# Carathéodory's theorem and the universal integrating denominator

A heat element $\delta Q$ is a differential form, in general not the differential of a function. Below, a statement about inaccessible states gives $\delta Q=\lambda\,d\sigma$, and thermal contact then splits $\lambda$ into an absolute temperature and a function of $\sigma$. Two gases behind a movable adiabatic wall show what is lost without thermal contact.

## Premises and conventions

Heat is positive when it enters the system, and work $p\,dV$ is positive when the system does it. All statements are local: they hold in a box of states small enough for the coordinates used.

1. **First law.** For quasi-static changes $\delta Q=dU+\sum_i p_i\,dV_i$. Its coefficients are twice continuously differentiable.
2. **Empirical temperature.** Bodies in thermal equilibrium share a value $t$. Each body has the coordinates $(t,V_i)$, and $\delta Q_i=C_i\,dt+l_i\,dV_i$ with $l_i\neq0$.
3. **Additivity.** Two bodies joined by a rigid diathermal wall form a system with coordinates $(t,V_1,V_2)$. The energy of the wall is left out, so $\delta Q=\delta Q_1+\delta Q_2$.
4. **Carathéodory's principle.** For a system whose parts are in thermal contact, every neighbourhood of every state contains states that no adiabatic process reaches from that state. Every piecewise smooth curve with $\delta Q=0$ counts as an adiabatic process, in either direction.

## Step 1: reduce the heat form

Let the three coordinates be $(x,y,z)$ and write

$$\delta Q=X_1\,dx+X_2\,dy+X_3\,dz .$$

Label the axes so that $X_3\neq0$ in the box. For the joined bodies, $z=V_2$ serves, since $l_2\neq0$.

Hold $y$ fixed and solve $dz/dx=-X_1/X_3$. Let $z=Z(x,y,s)$ be the solution that starts from $z=s$ at a reference value of $x$. Solutions of a smooth differential equation do not cross, and $\partial Z/\partial s>0$. Hence $s$ can replace $z$ as a coordinate. With subscripts on $Z$ for partial derivatives,

$$dz=-\frac{X_1}{X_3}dx+Z_y\,dy+Z_s\,ds .$$

Inserting this cancels the $dx$ terms:

$$\delta Q=\mu\,(ds-G\,dy),\qquad \mu=X_3Z_s\neq0,\qquad G(x,y,s)=-\frac{X_2/X_3+Z_y}{Z_s}.$$

A change of $x$ at fixed $y$ and $s$ is therefore adiabatic. At fixed $x$, an adiabatic curve obeys $ds/dy=G(x,y,s)$.

## Step 2: inaccessible states make $G$ independent of $x$

Suppose that $\partial G/\partial x\neq0$ at a state $P=(x_0,y_0,s_0)$. Then there is an $x_1$ near $x_0$ with $G(x_1,y_0,s_0)\neq G(x_0,y_0,s_0)$. Carry out these adiabatic moves:

- at $x_0$, take $y$ from $y_0$ to $y_0+h$;
- change $x$ to $x_1$;
- at $x_1$, bring $y$ back to $y_0$;
- change $x$ back to $x_0$.

The final value $s=E(h)$ satisfies $E(0)=s_0$ and

$$E'(0)=G(x_0,y_0,s_0)-G(x_1,y_0,s_0)\neq0 .$$

As $h$ runs through small positive and negative values, $E(h)$ covers an open interval $I$ around $s_0$.

Now take any target $(x',y',s')$ close enough to $P$. Solve $ds/dy=G(x_0,y,s)$ backwards from $(y',s')$ to $y_0$. By continuity the solution arrives inside $I$. So one reaches that value of $s$ by the four moves, follows the solution forwards to $(y',s')$, and finally changes $x$ to $x'$. Every state near $P$ is accessible, which contradicts premise 4. Hence $\partial G/\partial x=0$ throughout the box.

## Step 3: the integrating denominator

With $G=G(y,s)$, the equation $ds/dy=G(y,s)$ has one solution through each point of the $(y,s)$ plane. Label the solutions by a smooth parameter $\sigma$, for example their value of $s$ at a reference $y$. Then $s=s(y,\sigma)$ and $ds-G\,dy=(\partial s/\partial\sigma)\,d\sigma$, so that

$$\boxed{\delta Q=\lambda\,d\sigma,\qquad \lambda=\mu\,\frac{\partial s}{\partial\sigma}\neq0 .}$$

This is Carathéodory's theorem for three variables.

It has an equivalent local test. From $\mathbf X=\mu(\nabla s-G\nabla y)$,

$$\nabla\times\mathbf X=\nabla\mu\times(\nabla s-G\nabla y)-\mu\,\nabla G\times\nabla y .$$

The first term is perpendicular to $\mathbf X$. In the second, only the part of $\nabla G$ along $\nabla x$ contributes to the product with $\mathbf X$, because the parts along $\nabla y$ and $\nabla s$ give a vanishing triple product. Therefore

$$\mathbf X\cdot(\nabla\times\mathbf X)=-\mu^2\,\frac{\partial s}{\partial z}\,\frac{\partial G}{\partial x}.$$

Since $\mu$ and $\partial s/\partial z$ are nonzero, the form is integrable if and only if $\mathbf X\cdot(\nabla\times\mathbf X)=0$ in the box.

## Step 4: thermal contact singles out a temperature

A single body has two coordinates. The curves $dV_i/dt=-C_i/l_i$ fill its plane without crossing, and labelling them by $\sigma_i$ gives $\delta Q_i=\lambda_i\,d\sigma_i$. Here $\lambda_i\,\partial\sigma_i/\partial V_i=l_i\neq0$, so $(t,\sigma_i)$ are valid coordinates and $\lambda_i=\lambda_i(t,\sigma_i)$ is nonzero.

Join two bodies by the rigid diathermal wall. The coordinates are $(t,\sigma_1,\sigma_2)$, and Step 3 together with additivity gives

$$\lambda\,d\sigma=\lambda_1(t,\sigma_1)\,d\sigma_1+\lambda_2(t,\sigma_2)\,d\sigma_2 .$$

There is no $dt$ on the right, so $\partial\sigma/\partial t=0$ and $\sigma=\sigma(\sigma_1,\sigma_2)$. Comparing the other coefficients,

$$\frac{\lambda_1}{\lambda_2}=\frac{\partial\sigma/\partial\sigma_1}{\partial\sigma/\partial\sigma_2}.$$

The right side does not contain $t$. The logarithmic derivative with respect to $t$ at fixed $\sigma_1,\sigma_2$ gives

$$\frac{\partial\ln|\lambda_1(t,\sigma_1)|}{\partial t}=\frac{\partial\ln|\lambda_2(t,\sigma_2)|}{\partial t}.$$

The left side cannot depend on $\sigma_2$, nor the right side on $\sigma_1$. Both equal a function $g(t)$. Keeping body 1 and exchanging body 2 for any other body that meets the premises leaves $g$ unchanged, so $g$ is universal for these bodies. Define

$$\frac{d\ln T}{dt}=g(t),\qquad T>0 .$$

This fixes $T(t)$ up to a constant positive factor, the choice of unit. Integration gives $\lambda_i=T(t)f_i(\sigma_i)$.

With $dS_i=f_i\,d\sigma_i$ and $S=S_1+S_2$, the joined system has $\delta Q=T\,dS$. Comparison with $\lambda\,d\sigma$ gives $dS=(\lambda/T)\,d\sigma$. So $S$ depends on $\sigma$ alone, and $\lambda/T=dS/d\sigma=f(\sigma)$:

$$\boxed{\lambda=T(t)\,f(\sigma),\qquad \delta Q=T\,dS .}$$

## Step 5: fix the scale with an ideal gas

Take an ideal gas with $t=pV/(nR)$ and $U=c\,nRt$, where $c$ is constant. Then

$$\delta Q=c\,nR\,dt+\frac{nRt}{V}dV=nRt\;d(c\ln t+\ln V).$$

Here $\lambda=nRt$ at the label $\sigma=c\ln t+\ln V$. Hence $g=1/t$, and with the factor chosen as one, $T=t$. Because $g$ is universal, this $T$ serves every body that meets the premises.

## Two gases and a movable adiabatic wall

A cylinder holds two ideal model process gases, a carrier gas 1 and a precursor vapour 2. The wall between them moves without friction, so both have pressure $p$. It passes no heat, so $T_1$ and $T_2$ are independent. An outer piston changes the total volume, and heat can be supplied to or taken from each gas separately through the outer walls.

With $U_i=c_ipV_i$, the total heat in the coordinates $(V_1,V_2,p)$ is

$$\delta Q=(c_1+1)p\,dV_1+(c_2+1)p\,dV_2+(c_1V_1+c_2V_2)\,dp .$$

Its curl is $(-1,\,1,\,0)$, and

$$\mathbf X\cdot(\nabla\times\mathbf X)=(c_2-c_1)\,p .$$

For $c_1\neq c_2$ no integrating denominator exists. For $c_1=c_2=c$ and $V=V_1+V_2$ one does exist,

$$\delta Q=pV\,d[c\ln p+(c+1)\ln V],$$

but the denominator $pV=n_1RT_1+n_2RT_2$ contains both temperatures.

This does not contradict premise 4. The parts are not in thermal contact, and when the outer walls are also adiabatic the conditions are $\delta Q_1=0$ and $\delta Q_2=0$ separately. Quasi-static adiabatic changes then conserve both $S_1$ and $S_2$. The single equation $\delta Q_1+\delta Q_2=0$ also admits curves on which one gas gives up heat while the other receives the same amount.

### Numerical illustration: a loop that does not close

Start with $V_1=V_2=V_0$ and pressure $p_0$. Change the volumes around a rectangle with corners $V_0$ and $rV_0$, and choose the heats so that $\delta Q=0$ at every instant. Then

$$d\ln p=-\frac{(c_1+1)\,dV_1+(c_2+1)\,dV_2}{c_1V_1+c_2V_2}.$$

On a leg where $V_i$ changes alone, $p$ varies as $(c_1V_1+c_2V_2)^{-(1+1/c_i)}$. Multiplying the four factors gives the final pressure $p_f$:

$$\ln\frac{p_f}{p_0}=\left(\frac1{c_1}-\frac1{c_2}\right)\ln\kappa,\qquad \kappa=\frac{r(c_1+c_2)^2}{(rc_1+c_2)(c_1+rc_2)} .$$

The denominator of $\kappa$ exceeds its numerator by $c_1c_2(r-1)^2$, so $\kappa<1$ for $r\neq1$. The pressure falls if $c_2>c_1$.

Take $p_0$ = 100000 Pa, $V_0$ = 1000 cm³, $r$ = 2, and initial temperatures of 300 K for gas 1 and 400 K for gas 2. The heat capacities are assumed parameters of the model: $c_1$ = 2.5 and $c_2$ = 6.

| State | $V_1$ | $V_2$ | $p/p_0$ |
|---|---|---|---|
| start | $V_0$ | $V_0$ | 1 |
| after leg 1 | $rV_0$ | $V_0$ | 0.6970 |
| after leg 2 | $rV_0$ | $rV_0$ | 0.4194 |
| after leg 3 | $V_0$ | $rV_0$ | 0.5241 |
| after leg 4 | $V_0$ | $V_0$ | 0.9772 |

Here $\kappa$ = 0.906, and the pressure ends 2.28 percent below its initial value. The volumes have returned, so the energy has dropped by $(c_1+c_2)V_0(p_0-p_f)$ = 19.4 J. By the first law this equals the net work delivered, since the total heat is zero.

If $\delta Q=\lambda\,d\sigma$ held, $\sigma$ would stay constant around the loop. At fixed volumes $\lambda\,\partial\sigma/\partial p=c_1V_1+c_2V_2>0$, so $\sigma$ would be strictly monotonic in $p$ and the pressure would have to return to $p_0$. It does not.

The final pressure departs further from $p_0$ as the rectangle grows, downwards for $c_2>c_1$ and upwards for $c_2<c_1$, while for $c_2=c_1$ the loop closes at every $r$. The curves show $p_f/p_0$ against the volume ratio $r$ for four values of $c_2$, with $c_1$ = 2.5 held fixed.

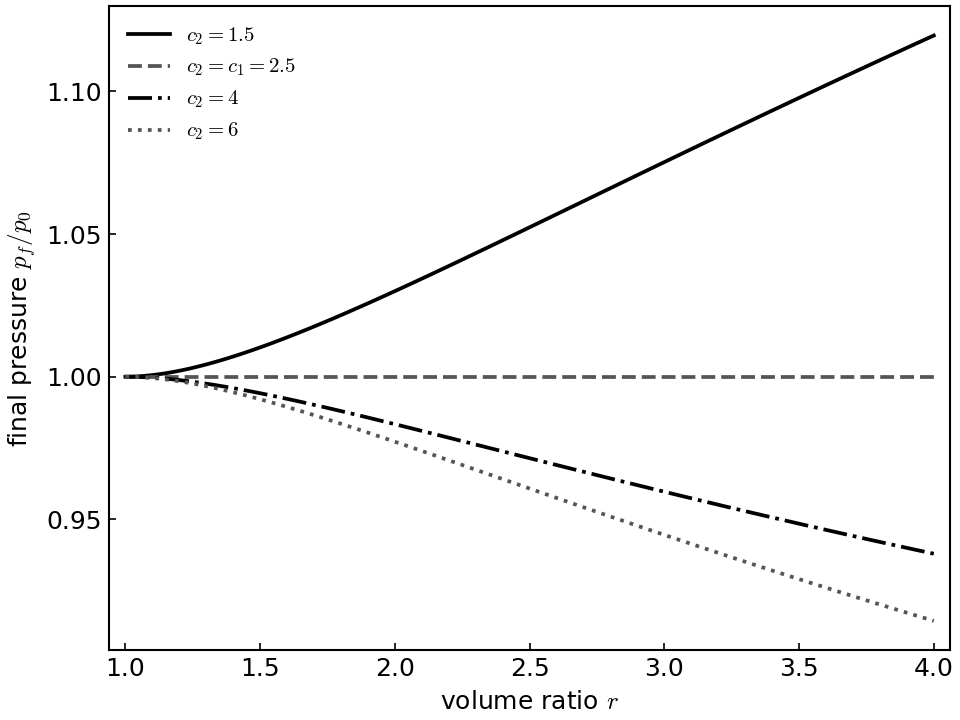

The entropy of each gas follows from $dS_i=\delta Q_i/T_i$. The volume terms cancel around the loop, leaving

$$\Delta S=\left(\frac{c_1p_0V_0}{T_1}+\frac{c_2p_0V_0}{T_2}\right)\ln\frac{p_f}{p_0},$$

with the initial temperatures inserted. The result is −0.0538 J/K at zero total heat. The sum of the entropies therefore obeys $dS=\delta Q_1/T_1+\delta Q_2/T_2$, which no single denominator turns into $\delta Q/T$ for this pair of gases.